Student: A levitated drop of a model semiconductor sits 200 K below its melting point. I change one thing at a time: I double the undercooling, reverse the sign of the heat-capacity difference, or raise the latent heat by 10 %. What happens to the driving force for freezing? My guess for the first is that it doubles.

Lecturer: Let us fix the quantities first. The drop is a pure substance at constant pressure, and we compare bulk liquid and bulk solid at the same temperature T. Write ΔT = Tm − T, ΔCp = Cp(liquid) − Cp(solid), taken as constant, and L for the latent heat at Tm. The driving force is ΔG = G(liquid) − G(solid) per mole, positive when freezing releases free energy. Assume Tm = 1200 K, L = 36 kJ/mol and ΔCp = 5 J/(mol K). Now predict the sign of the heat-capacity effect.

Student: Positive. A liquid with the larger heat capacity has more heat to give up.

Lecturer: It has given up that extra heat on the way down to T, before it freezes. What remains between the phases is

ΔH(T) = L − ΔCp ΔT.

Student: But the entropy difference shrinks too, and that favours freezing:

ΔS(T) = L/Tm − ΔCp ln(Tm/T).

Lecturer: Then weigh the two. Cooling both phases through a small step dT′ at temperature T′ lowers ΔH by ΔCp dT′ and ΔS by ΔCp dT′/T′. In ΔG = ΔH − TΔS, the step therefore costs ΔCp(1 − T/T′)dT′. Since T′ lies above T, the bracket is positive, and the enthalpy loss wins. Adding the steps from T to Tm gives

ΔG = L ΔT/Tm − ΔCp B, with B = ΔT − T ln(Tm/T) > 0.

So a positive ΔCp lowers the driving force.

Student: B starts with ΔT. Shouldn't the correction be linear in the undercooling?

Lecturer: The linear parts cancel. Put x = ΔT/Tm, so that B = Tm[x + (1 − x) ln(1 − x)], and expand the logarithm for 0 < x < 1:

B = Tm[x²/2 + x³/6 + x⁴/12 + …] = Tm Σ xⁿ/[n(n − 1)], n = 2, 3, …

The correction begins at order ΔT², and every term of B is positive.

Change 1: the undercooling is doubled

Student: Then the first term doubles, but B more than doubles. The driving force rises by less than a factor of two. Could it even fall?

Lecturer: Look at the slope. With Tm fixed, d(ΔG)/d(ΔT) = ΔS(T). The driving force rises as long as the liquid has the higher entropy. At the doubled undercooling, ΔS is still 28.0 J/(mol K), and it was larger all the way down, so ΔG rises throughout.

Student: How far short of doubling does it come?

Lecturer: The shortfall is ΔCp[B(2ΔT) − 2B(ΔT)]. Its leading term is ΔCp ΔT²/Tm = 167 J/mol. The later terms are positive as well, so this estimate is a lower bound.

Change 2: ΔCp changes sign, with the same magnitude

Student: The subtraction becomes an addition, so the driving force rises by 2|ΔCp|B. The leading term is |ΔCp| ΔT²/Tm, the same estimate as before.

Lecturer: Yes, and again a lower bound, because the rest of the series for B is positive.

Change 3: L rises by 10 %

Student: Then ΔG rises by 10 % too. It's proportional to L.

Lecturer: Its first term is. The correction does not contain L, so it stays put. The gain is 10 % of L ΔT/Tm, but you divide it by the original ΔG, which is smaller than L ΔT/Tm when ΔCp is positive. The relative rise must exceed 10 %.

The calculation

Student: I'll check. At the start, B = 17.7 K, so

ΔG = 6.000 − 0.088 = 5.912 kJ/mol.

From that same starting point:

1. Undercooling 400 K: B = 75.6 K and ΔG = 11.622 kJ/mol. The factor is 1.966, and the shortfall from doubling is 201 J/mol.

2. ΔCp = −5 J/(mol K): ΔG = 6.088 kJ/mol, a rise of 177 J/mol.

3. L = 39.6 kJ/mol: ΔG = 6.512 kJ/mol, a rise of 600 J/mol, or 10.15 %.

Both quadratic estimates came out low, as you said. Why does the first miss by more?

Lecturer: Compare the cubic terms. Reversing ΔCp gives 2|ΔCp|B, whose cubic term is |ΔCp| Tm x³/3. Doubling the undercooling gives (2³ − 2)/6 = 1 in place of 1/3, so its cubic term is three times as large. For the nth power the ratio is (2ⁿ − 2)/2 = 2ⁿ⁻¹ − 1, which exceeds one for every n above 2. The two changes agree at second order and separate from the third order on.

How far do the two changes drift from their shared quadratic estimate as the starting undercooling grows? The plot shows the shortfall from doubling ΔT, the rise on reversing ΔCp and the estimate itself against the starting ΔT, with Tm = 1200 K and |ΔCp| = 5 J/(mol K) held fixed. The three curves run together at small ΔT, then both full results climb above the estimate, the shortfall from doubling faster than the rise from the reversal.

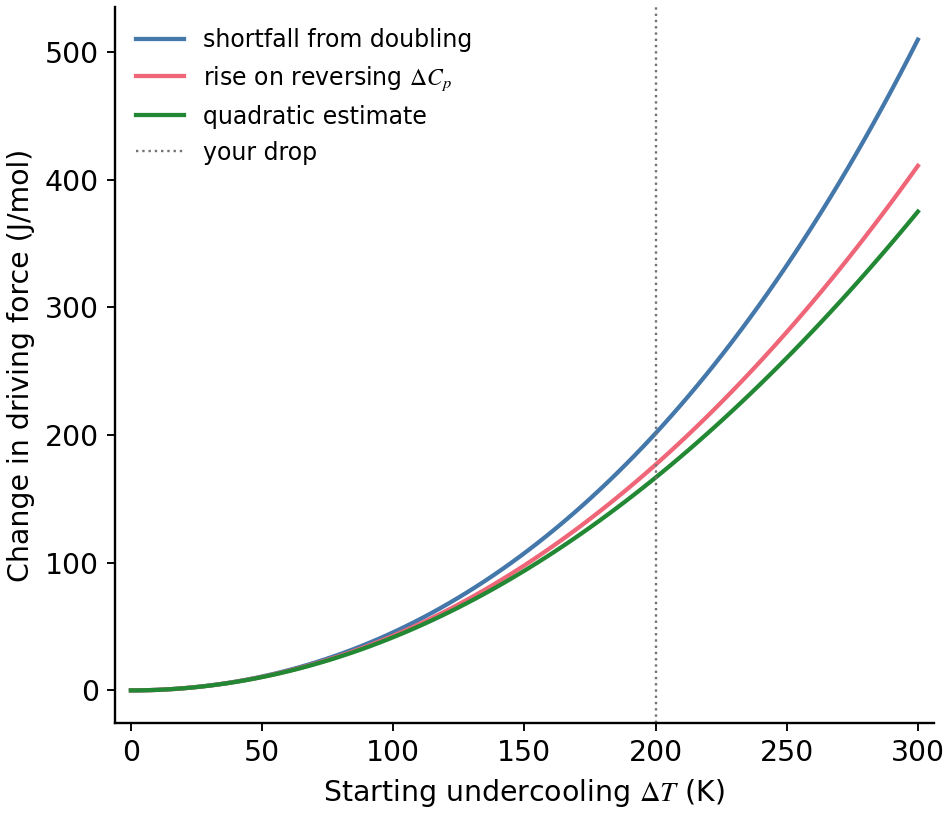

